## Erase saturation in a BE-SONOS cell

### Problem

An n-channel BE-SONOS cell has, from substrate to gate, the layers O1/N1/O2 (the ONO tunnel barrier), a nitride trap layer and an SiO₂ blocking layer.

| Layer | Material | Symbol | Thickness (nm) |
|---|---|---|---|
| O1 | SiO₂ | $t_1$ | 1.3 |
| N1 | nitride | $t_2$ | 2.0 |
| O2 | SiO₂ | $t_3$ | 2.5 |
| Trap layer | nitride | $t_T$ | 7.0 |
| Blocking layer | SiO₂ | $t_B$ | 9.0 |

The following values are assumed parameters of a model cell:

- relative permittivities $\varepsilon_o=$ 3.9 for SiO₂ and $\varepsilon_n=$ 7.5 for nitride;
- hole barriers, measured from the substrate valence-band edge, $\phi_o=$ 4.5 eV in SiO₂ and $\phi_n=$ 1.9 eV in nitride;
- electron barriers from the gate into SiO₂, $\phi_e=$ 3.1 eV for gate A and 4.2 eV for gate B.

During erase the gate is negative, and $V>0$ denotes the magnitude of the voltage across the insulator stack. The trapped charge is a sheet at the middle of the trap layer, and the other layers hold no charge. All carriers that reach the trap layer stay there or recombine there. The hole and electron currents are $J_0e^{-S_h}$ and $J_0e^{-S_e}$, with a common constant $J_0$, WKB exponents $S_h$ and $S_e$, and one tunnelling mass $m$ for both carriers in all layers.

1. Derive the saturated threshold shift $\Delta V_T$, relative to the cell without trapped charge.
2. Evaluate it for both gates at $V=$ 18 V.
3. Replace the ONO barrier by a single SiO₂ layer of equal equivalent oxide thickness (EOT) and compare.
4. For gate A, find how each level changes when $V$ is raised to 20 V.

### Solution

**Electrostatics.** Count fields as positive when they point from substrate to gate. Let $F_1$ be the field in the tunnel oxides and $F_2$ that in the blocking oxide. Continuity of displacement makes the nitride fields $\rho F_1$ below the sheet and $\rho F_2$ above it, with $\rho=\varepsilon_o/\varepsilon_n$. The EOTs below and above the sheet are

$$d_1=t_1+t_3+\rho\left(t_2+\tfrac12t_T\right),\qquad d_2=t_B+\tfrac12\rho t_T .$$

Here $d_1=$ 6.66 nm and $d_2=$ 10.8 nm. For a sheet charge $Q$ per area, the voltage sum and Gauss's law give

$$V=F_1d_1+F_2d_2,\qquad Q=\varepsilon_o\varepsilon_0(F_2-F_1).$$

At a fixed substrate field, adding $Q$ changes $F_2$ by $Q/(\varepsilon_o\varepsilon_0)$. The gate voltage must therefore change by

$$\Delta V_T=-\frac{Qd_2}{\varepsilon_o\varepsilon_0}=(F_1-F_2)d_2 .$$

With $r=F_2/F_1$, the voltage sum gives $F_1=V/(d_1+rd_2)$, so that

$$\boxed{\Delta V_T=V\,\frac{(1-r)\,d_2}{d_1+r\,d_2}}$$

The cell saturates above its neutral threshold for $r<1$ and below it for $r>1$.

**Current balance.** Holes add positive charge and gate electrons add negative charge, so $dQ/dt=J_h-J_e$. Saturation requires $J_h=J_e$, and the common $J_0$ reduces this to $S_h=S_e$.

For the electrons the barrier in the blocking oxide is triangular if $qF_2t_B\ge\phi_e$. Integrating the WKB decay constant over it gives

$$S_e=\frac{2\sqrt{2m}}{\hbar}\int_0^{\phi_e/(qF_2)}\sqrt{\phi_e-qF_2s}\,ds=\frac{4\sqrt{2m}}{3\hbar q}\,\frac{\phi_e^{3/2}}{F_2}.$$

For the holes, the barrier falls linearly within each layer and jumps at each interface. Define the EOTs $w_1=t_1$, $w_2=t_1+\rho t_2$ and $w_3=w_2+t_3$, and write $[u]_+=\max(u,0)$, because a layer contributes where its barrier is positive. The same integration, layer by layer, yields

$$S_h=\frac{4\sqrt{2m}}{3\hbar q}\,\frac{G(F_1)}{F_1},\qquad G=G_{O1}+G_{N1}+G_{O2},$$

$$G_{O1}=\phi_o^{3/2}-[\phi_o-qF_1w_1]_+^{3/2},$$

$$G_{N1}=\frac1\rho\left([\phi_n-qF_1w_1]_+^{3/2}-[\phi_n-qF_1w_2]_+^{3/2}\right),$$

$$G_{O2}=[\phi_o-qF_1w_2]_+^{3/2}-[\phi_o-qF_1w_3]_+^{3/2}.$$

The factor $1/\rho$ comes from the smaller field in N1. The trap layer adds no hole barrier if $qF_1w_3\ge\phi_n$. Equating the exponents cancels the mass and leaves

$$r=\frac{F_2}{F_1}=\frac{\phi_e^{3/2}}{G(F_1)},\qquad F_2=\frac{V-F_1d_1}{d_2}.$$

These two relations fix $F_1$. The root is unique for positive fields: raising $F_1$ lowers the hole barrier and hence $S_h$, while it lowers $F_2$ and hence raises $S_e$.

**Gate A at 18 V.** The numerical root is $F_1=$ 1.200 V/nm. At this field the contributions to $G$ are

- O1: 4.51 eV$^{3/2}$,
- N1: 0.380 eV$^{3/2}$,
- O2: 2.20 eV$^{3/2}$.

Their sum is $G=$ 7.086 eV$^{3/2}$. Since $\phi_e^{3/2}=$ 5.458 eV$^{3/2}$, the ratio is $r=$ 0.7703. The boxed formula then gives

$\Delta V_T$ = (18 V)(1 − 0.7703)(10.82 nm) / [6.660 nm + 0.7703 × 10.82 nm] = 2.98 V.

**All ONO cases.** Repeating the root search for gate B, and for gate A at the higher voltage, gives:

| Gate | $V$ (V) | $F_1$ (V/nm) | $F_2$ (V/nm) | $r$ | $Q/q$ (cm⁻²) | $\Delta V_T$ (V) |
|---|---|---|---|---|---|---|
| A | 18 | 1.20 | 0.925 | 0.770 | −5.94 × 10¹² | 2.98 |
| B | 18 | 0.982 | 1.06 | 1.08 | 1.68 × 10¹² | −0.842 |
| A | 20 | 1.30 | 1.05 | 0.805 | −5.46 × 10¹² | 2.74 |

The fields satisfy the conditions $qF_2t_B\ge\phi_e$ and $qF_1w_3\ge\phi_n$ in all three rows. Gate A leaves net electrons in the trap layer at saturation. The higher barrier of gate B reverses the sign of the charge, so this model cell can be erased below its neutral threshold.

**Single-oxide comparison.** The replacement layer has thickness $w_3=$ 4.84 nm, which leaves $d_1$ unchanged. If $qF_1w_3\ge\phi_o$, its hole barrier is triangular and $G=\phi_o^{3/2}$. The ratio no longer depends on voltage:

$$r_0=\left(\frac{\phi_e}{\phi_o}\right)^{3/2}.$$

At 18 V this gives

- gate A: $r_0=$ 0.572 and $\Delta V_T=$ 6.49 V;
- gate B: $r_0=$ 0.902 and $\Delta V_T=$ 1.17 V.

Both fields $F_1=V/(d_1+r_0d_2)$ meet the triangular-barrier condition. The ONO barrier thus lowers the saturation level by 3.51 V for gate A. For gate B it changes the level from positive to negative.

**Voltage dependence.** With the single oxide, $r_0$ is constant and $\Delta V_T$ is proportional to $V$. For gate A the level therefore rises from 6.49 V to 7.21 V when $V$ goes from 18 V to 20 V.

With the ONO barrier, the larger $F_1$ reduces $G$ from 7.09 to 6.78 eV$^{3/2}$ and raises $r$ from 0.770 to 0.805. This increase in $r$ outweighs the direct factor $V$ in the boxed formula, and the level falls from 2.98 V to 2.74 V.

The plot below shows the saturated shift against the gate's electron barrier $\phi_e$ for both tunnel barriers at $V=$ 18 V and 20 V, with the layer thicknesses and hole barriers held fixed; gate A lies at $\phi_e=$ 3.1 eV and gate B at 4.2 eV. A higher gate barrier lowers every level, but over the plotted range only the ONO curves cross the neutral threshold. Raising $V$ moves the single-oxide curve up and the ONO curve down.

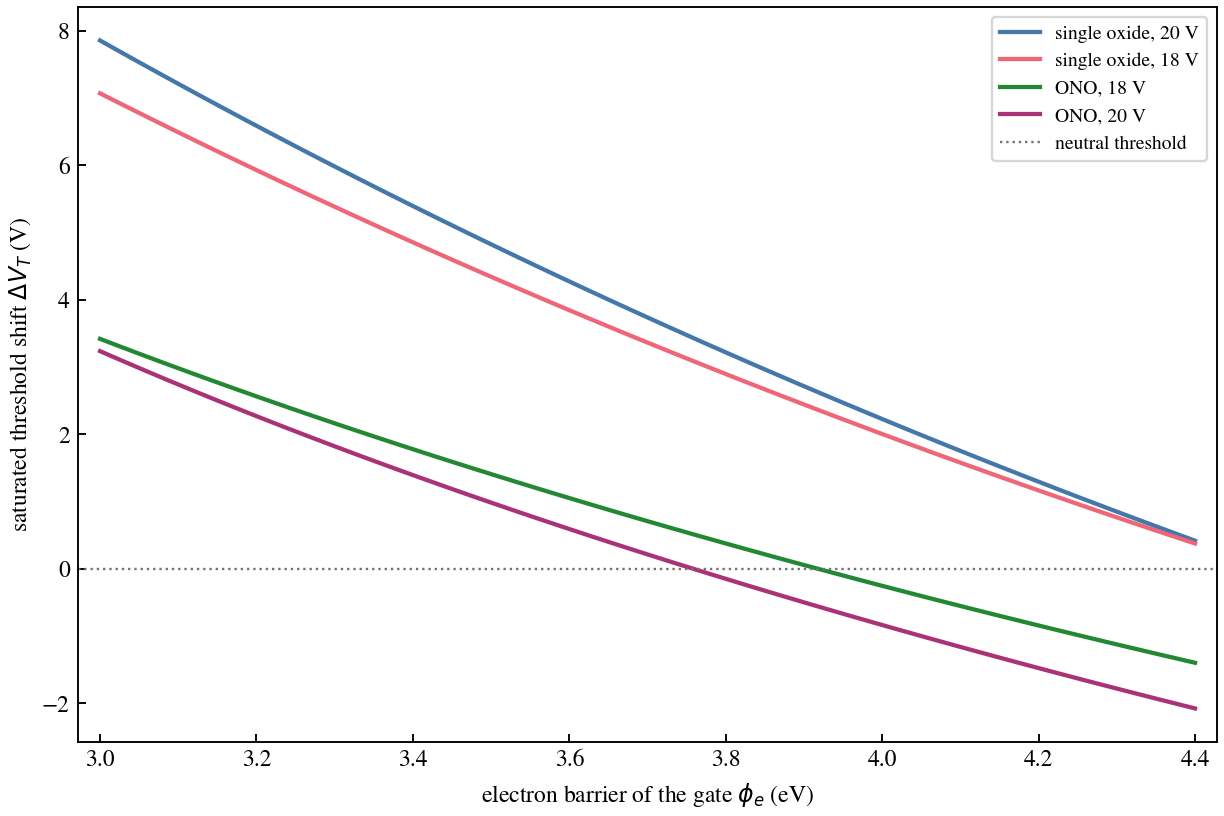

